# Regenerative rise time of a thyristor from the charge-control model

A thyristor has four layers: p-anode, n-base, p-base and n-cathode. While it blocks in the forward direction, the middle junction carries the voltage and both outer junctions are forward biased. The aim is to find how fast the current grows once a gate pulse has placed some charge in the bases. Stop at each **Predict** and write down an answer before reading on.

## 1. Premises and conventions

Index 1 denotes the n-base, whose minority carriers are holes. Index 2 denotes the p-base, whose minority carriers are electrons. All currents are counted as positive magnitudes in the forward direction of the device. The premises are:

1. The problem is one-dimensional, with conducting area $A$. Each neutral base is uniformly doped and has a fixed width $W_i$.
2. Injection is low: the excess minority density stays far below the doping. Minority carriers then move by diffusion, with diffusivity $D_i$, and recombine with lifetime $\tau_i$.
3. The current through each outer junction is carried entirely by carriers injected into the adjacent base. There are no emitter shorts, and junction charging currents are neglected.
4. The middle depletion layer sweeps out every minority carrier that reaches it and passes it to the other side without delay. Generation inside the layer is neglected.
5. The voltage across the middle junction is constant, so the depletion edges stay in place.
6. The collected current follows the stored charge at every instant, with the ratio that belongs to a straight-line carrier profile. This is the charge-control assumption. Section 7 replaces it by the full diffusion equation.

The width $W_i$ is that of the *neutral* part of the base. The depleted part belongs to premise 4.

## 2. The transit time of one base

Let $x=0$ be the emitter edge of a neutral base and $x=W$ its collector edge. By premise 4 the excess density $n$ vanishes at $x=W$. A straight-line profile is therefore

$$n(x)=n(0)\left(1-\frac{x}{W}\right).$$

**Predict:** if the base is made twice as wide, by what factor does the ratio of stored charge to collected current change?

The stored minority charge is the area under the line,

$$Q=qA\int_0^W n\,dx=\frac{qA\,n(0)\,W}{2},$$

where $q$ is the elementary charge. The collected current is the diffusion current at the collector edge,

$$I_C=-qAD\left.\frac{dn}{dx}\right|_{W}=\frac{qAD\,n(0)}{W}.$$

The ratio no longer contains $n(0)$ or $A$:

$$t_i\equiv\frac{Q_i}{I_{Ci}}=\frac{W_i^2}{2D_i}.$$

The factor is four. One power of $W$ comes from the larger charge and the other from the smaller gradient. Premise 6 now reads $I_{Ci}(t)=Q_i(t)/t_i$.

## 3. The charge balance of one base

The continuity equation for the excess minority carriers is

$$\frac{\partial n}{\partial t}=D\frac{\partial^2 n}{\partial x^2}-\frac{n}{\tau}.$$

Multiply by $qA$ and integrate from $0$ to $W$. The second derivative integrates to the difference of the slopes at the two edges, so that

$$\frac{dQ_i}{dt}=I_{Ei}-I_{Ci}-\frac{Q_i}{\tau_i},$$

where $I_{Ei}=-qAD_i\,\partial n/\partial x|_0$ is the injected minority current.

A perfectly straight profile would have $I_{Ei}=I_{Ci}$. The difference between these currents comes from the curvature of the profile. The straight line is therefore used for the ratio $Q_i/I_{Ci}$ alone, while the difference $I_{Ei}-I_{Ci}$ is found from current continuity.

## 4. How the two bases feed each other

**Predict:** which current supplies $I_{E1}-I_{C1}$, the net inflow of holes into the n-base?

Compare the total current at the two edges of the n-base.

- At the anode junction the total current is $I_{E1}$, by premise 3.
- At the middle junction two streams add. Holes leave the n-base as $I_{C1}$. Electrons collected from the p-base enter the n-base as $I_{C2}$. They move against the holes and have the opposite charge, so both streams carry current in the same direction.

A neutral region accumulates no net charge, so the two totals are equal:

$$I_{E1}=I_{C1}+I_{C2}\quad\Rightarrow\quad I_{E1}-I_{C1}=I_{C2}.$$

The electrons delivered by the p-base thus set the net inflow of holes into the n-base. They are the base current of the pnp transistor.

The p-base also has a gate contact, which supplies a current $I_G$. The total current at the cathode junction is $I_{E2}=I_{C1}+I_{C2}+I_G$, which gives

$$I_{E2}-I_{C2}=I_{C1}+I_G.$$

Insert both differences into the charge balances and replace $I_{Ci}$ by $Q_i/t_i$:

$$\frac{dQ_1}{dt}=-\frac{Q_1}{\tau_1}+\frac{Q_2}{t_2},\qquad
\frac{dQ_2}{dt}=-\frac{Q_2}{\tau_2}+\frac{Q_1}{t_1}+I_G.$$

Look at the cross terms. The charge $Q_1$ grows at a rate set by the transit time of base 2, and the reverse holds for $Q_2$.

The anode current is $I_A=I_{E1}=Q_1/t_1+Q_2/t_2$. It grows as the charges grow.

## 5. The growth rate

Let the gate pulse end, so that $I_G=0$, and try $Q_i(t)=q_i\,e^{st}$ with constant amplitudes $q_i$:

$$\left(s+\frac1{\tau_1}\right)q_1=\frac{q_2}{t_2},\qquad \left(s+\frac1{\tau_2}\right)q_2=\frac{q_1}{t_1}.$$

Neither amplitude can vanish alone, because each equation would then force the other to vanish too. Multiply the equations and divide by $q_1q_2$:

$$\boxed{\left(s+\frac1{\tau_1}\right)\left(s+\frac1{\tau_2}\right)=\frac1{t_1t_2}}$$

This is a quadratic equation in $s$. With the abbreviation $T=\sqrt{t_1t_2}$ its roots are

$$s_\pm=-\frac12\left(\frac1{\tau_1}+\frac1{\tau_2}\right)\pm\sqrt{\frac14\left(\frac1{\tau_1}-\frac1{\tau_2}\right)^2+\frac1{T^2}}.$$

The expression under the root is positive, so both roots are real and the charges do not oscillate.

**Predict:** could a gate pulse happen to excite the root $s_-$ alone, so that the charge dies out even when $s_+>0$?

The first amplitude equation gives $q_2/q_1=t_2\,(s+1/\tau_1)$. For the two roots,

$$s_\pm+\frac1{\tau_1}=\frac12\left(\frac1{\tau_1}-\frac1{\tau_2}\right)\pm\sqrt{\frac14\left(\frac1{\tau_1}-\frac1{\tau_2}\right)^2+\frac1{T^2}}.$$

The square root exceeds the magnitude of the first term. The amplitudes therefore have equal signs for $s_+$ and opposite signs for $s_-$. A gate pulse that leaves both excess charges non-negative, and at least one of them positive, cannot leave a pure $s_-$ mode. Some of the $s_+$ mode is present, and if $s_+>0$ it takes over. The answer is no.

### The threshold

**Predict:** what does the boxed equation say at $s=0$?

It says $\tau_1\tau_2/(t_1t_2)=1$. To interpret this, consider one base in a steady state. Its charge balance gives $I_{Ei}-I_{Ci}=Q_i/\tau_i$, so the static current gain is

$$\beta_i=\frac{I_{Ci}}{I_{Ei}-I_{Ci}}=\frac{Q_i/t_i}{Q_i/\tau_i}=\frac{\tau_i}{t_i}.$$

The condition at $s=0$ is thus $\beta_1\beta_2=1$: the loop gain equals one.

To see which side of the threshold gives growth, take the sum and the product of the roots:

$$s_++s_-=-\left(\frac1{\tau_1}+\frac1{\tau_2}\right)<0,\qquad s_+s_-=\frac{1-\beta_1\beta_2}{\tau_1\tau_2}.$$

If $\beta_1\beta_2>1$ the product is negative, so the larger root $s_+$ is positive and the current grows. If $\beta_1\beta_2<1$ the roots have the same sign, and their negative sum makes both negative.

The same threshold can be written with the common-base gains $\alpha_i=I_{Ci}/I_{Ei}=\beta_i/(1+\beta_i)$, for which

$$\alpha_1+\alpha_2-1=\frac{\beta_1\beta_2-1}{(1+\beta_1)(1+\beta_2)}.$$

Growth therefore requires $\alpha_1+\alpha_2>1$.

## 6. The rise time for long lifetimes

Define the regenerative rise time as the time in which the growing mode increases by a factor $e$, that is $t_r=1/s_+$ for $s_+>0$.

**Predict:** if recombination is switched off, which mean of the two transit times sets the rise time?

With $1/\tau_1=1/\tau_2=0$ the boxed equation becomes $s^2=1/(t_1t_2)$. The rise time is the geometric mean,

$$t_r\to T=\sqrt{t_1t_2}=\frac{W_1W_2}{2\sqrt{D_1D_2}}.$$

It is proportional to each neutral width, although each transit time is quadratic in its own width.

For finite lifetimes, two bounds enclose the growth rate.

- **Upper bound.** For $s_+>0$ both factors in the boxed equation exceed $s_+$. Hence $s_+^2<1/T^2$, so $s_+<1/T$.
- **Lower bound.** The square root in $s_+$ is at least $1/T$. Hence $s_+\ge 1/T-\tfrac12(1/\tau_1+1/\tau_2)$.

Together, for $s_+>0$,

$$\frac1T-\frac12\left(\frac1{\tau_1}+\frac1{\tau_2}\right)\le s_+<\frac1T.$$

The bounds close on $1/T$ when *both* lifetimes are long compared with $T$. The loop gain $\beta_1\beta_2=\tau_1\tau_2/T^2$ is then large.

**Predict:** does the reverse hold? Is a large loop gain enough to give $t_r\approx T$?

Let $\tau_1=T/2$ and let $\tau_2$ grow without limit. The loop gain $\beta_1\beta_2=\tau_2/(2T)$ also grows without limit. With $y=s_+T$ the boxed equation tends to $(y+2)\,y=1$, whose positive root is $y=\sqrt2-1$, or 0.414. The growth rate stays well below $1/T$ at any loop gain.

A large loop gain is enough if it is reached at a fixed ratio $\tau_1/\tau_2$, because both lifetimes then become long compared with $T$.

## 7. Replacing the charge-control assumption

Premise 6 deserves a test. At $s=1/T$ the product $s\,t_1$ equals $\sqrt{t_1/t_2}$. In the slower base the charge thus grows by a factor $e$ within one transit time or less, and the profile has no time to become straight.

**Predict:** does the delay in the bases raise or lower the growth rate?

Drop premise 6 and keep the others. Insert $n(x,t)=\varphi(x)\,e^{st}$ with $s>0$ into the continuity equation:

$$\varphi''=\kappa^2\varphi,\qquad \kappa^2=\frac{s+1/\tau}{D}.$$

The solution that vanishes at $x=W$ is $\varphi\propto\sinh\kappa(W-x)$. Its slope at the emitter edge is larger than that at the collector edge by the factor $\cosh\kappa W$, so

$$\frac{I_E}{I_C}=\cosh\kappa W.$$

The continuity relations of Section 4 did not use premise 6. For $I_G=0$ they are $I_{E1}-I_{C1}=I_{C2}$ and $I_{E2}-I_{C2}=I_{C1}$. Multiply them and divide by $I_{C1}I_{C2}$:

$$\left(\cosh\kappa_1W_1-1\right)\left(\cosh\kappa_2W_2-1\right)=1.$$

For small arguments $\cosh\kappa W-1\approx\tfrac12(\kappa W)^2$, and

$$\frac{(\kappa_iW_i)^2}{2}=\left(s+\frac1{\tau_i}\right)\frac{W_i^2}{2D_i}=\left(s+\frac1{\tau_i}\right)t_i.$$

Keeping this leading term in both factors returns the boxed equation.

The omitted terms of the series for $\cosh$ are all positive. At a given $s$ the left-hand side is therefore larger than its charge-control counterpart. Both left-hand sides increase with $s$, so the diffusion equation reaches the value one at a smaller $s$. The delay lowers the growth rate, and charge control gives a lower bound on the rise time under premises 1 to 5.

## 8. Illustration: a silicon thyristor fired from high voltage

Consider a model silicon thyristor rated at 5000 V and turned on while the middle junction carries a total potential difference $V$ of 4000 V.

The n-base has an assumed total width $W_n$ of 600 µm and an assumed donor density $N_D$ of 2 × 10¹³ cm⁻³. The p-base is taken to be doped so much more heavily that the depletion layer lies in the n-base. The other assumed parameters are:

| Parameter | n-base (1) | p-base (2) |
|---|---|---|
| minority diffusivity $D_i$ (cm²/s) | 12 | 20 |
| lifetime $\tau_i$ (µs) | 100 | 20 |
| neutral width $W_i$ (µm) | to be found | 50 |

The static dielectric constant of silicon is $\varepsilon_r=$ 11.7 (300 K, compiled value, Ioffe Institute).

**Step 1: the neutral width.** In a fully depleted layer of width $W_d$ the field rises linearly from zero at its n-side edge, with slope $qN_D/(\varepsilon_r\varepsilon_0)$. Its integral is the potential difference, $V=qN_DW_d^2/(2\varepsilon_r\varepsilon_0)$, so

$$W_d=\sqrt{\frac{2\varepsilon_r\varepsilon_0V}{qN_D}}.$$

This gives 509 µm. More than four fifths of the n-base is depleted, and the neutral part that remains next to the anode is $W_1=W_n-W_d$, or 91.4 µm. At the rated voltage the depletion layer would be 569 µm wide, still less than the n-base.

**Predict:** which base now has the longer transit time?

**Step 2: the transit times.** From $t_i=W_i^2/(2D_i)$, $t_1$ is 3.48 µs and $t_2$ is 0.625 µs. The n-base is still the slower one.

**Step 3: the loop gain.** The static gains $\tau_i/t_i$ are 28.7 and 32.0. Their product is 919, far above the threshold of one.

**Step 4: the rise time.** The long-lifetime formula gives $T=\sqrt{t_1t_2}$, or 1.48 µs. The positive root of the full quadratic gives

$$t_r=\frac1{s_+},$$

which is 1.54 µs. Recombination makes it slightly longer than $T$, as the upper bound on $s_+$ requires. In this growing mode the anode current increases tenfold in $t_r\ln 10$, or 3.55 µs.

**Step 5: the diffusion check.** The condition of Section 7, solved with the same parameters, gives a rise time of 1.87 µs. It is longer than the charge-control value, in the direction derived, by less than a third.

**Step 6: the range of current.** The straight-line profile links the hole density at the emitter edge to the collected hole current density $J_{C1}$ by $p(0)=J_{C1}W_1/(qD_1)$. Low injection, $p(0)\ll N_D$, therefore requires $J_{C1}\ll qD_1N_D/W_1$, which is 0.00421 A/cm². The rise time found here belongs to the initial growth far below this current density.

**Last question:** what would $T$ be if the full width $W_n$ were used by mistake in place of $W_1$?

Since $T$ is proportional to the neutral width, it would be too long by the factor $W_n/W_1$ and come out as 9.68 µs. In this model the high blocking voltage shortens the regenerative rise time by leaving a thin neutral n-base for the holes to cross.

The plot below shows the rise time against the potential difference $V$ from the diffusion equation, from charge control and in the long-lifetime limit, with $W_n$ fixed at 600 µm, $N_D$ at 2 × 10¹³ cm⁻³ and the other parameters as in the table. All three curves fall as $V$ rises. The diffusion result lies above the charge-control value throughout, and the charge-control value approaches $T$ towards high voltage.

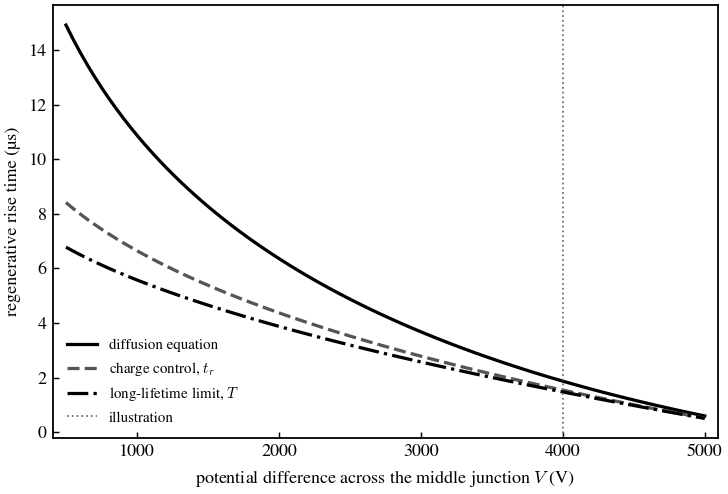

